# Concentration dependence of copper diffusion in p-type silicon

Interstitial copper ions in p-type silicon pair reversibly with ionised acceptors, and only unpaired ions move. In dilute copper the ratio of pairs to free ions is $KN_A$, where $K$ is the pairing constant and $N_A$ the acceptor density. The total copper, of density $C$, then spreads with the effective diffusivity $D_{\mathrm{eff}}=D_i/(1+KN_A)$, where $D_i$ is that of a free ion.

Two effects raise this value as copper accumulates. Occupied acceptors capture no further ions (saturation), and copper displaces holes, setting up an electric field that drives ions towards lower $C$. The example uses model parameters with $KN_A=10$, and assumes local pairing equilibrium, charge neutrality, uniform doping and no precipitation.

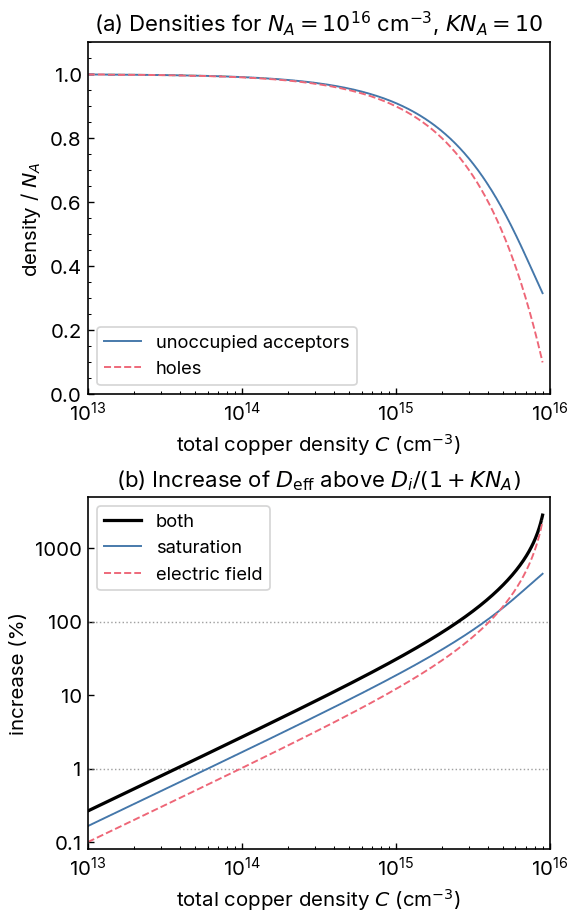

## Dilute range

The black curve in (b) meets the lower dotted line at the copper density up to which the constant diffusivity is good to 1%. That density is less than half a percent of $N_A$. On this side of the panel the two thin curves are parallel, each rising tenfold per decade of $C$. The field therefore keeps a fixed share of the correction, more than a third, however dilute the copper. Either both effects are negligible or both are needed.

At the upper dotted line $D_{\mathrm{eff}}$ has doubled. Directly above, in (a), about three quarters of the acceptors are still unoccupied: a large change in diffusivity does not require nearly full acceptors.

## High copper content

The crossing of the thin curves in (b) marks the density beyond which the field is the larger effect. Saturation has a ceiling. At most it can free every added ion, which raises the diffusivity from $D_i/11$ to $D_i$, an increase of 1000%. The field contribution has no such ceiling within the model, because it is proportional to the ratio of free copper to holes.

Both quantities can be read from (a). Neutrality makes the gap between the curves equal to the free copper density divided by $N_A$. At the right-hand end the gap is about $0.32-0.10=0.22$, and the field contribution, relative to the dilute diffusivity, is

$$
11\times\frac{0.22}{0.10}\approx 24,
$$

or about 2400%, where the dashed curve in (b) ends.

Where the black curve passes 1000%, $D_{\mathrm{eff}}$ equals $D_i$. Beyond that density copper spreads faster than free ions would by diffusion alone, although some of it is still held in pairs. The description requires holes to remain far more numerous than the intrinsic carriers; closer to full compensation, electrons can no longer be neglected.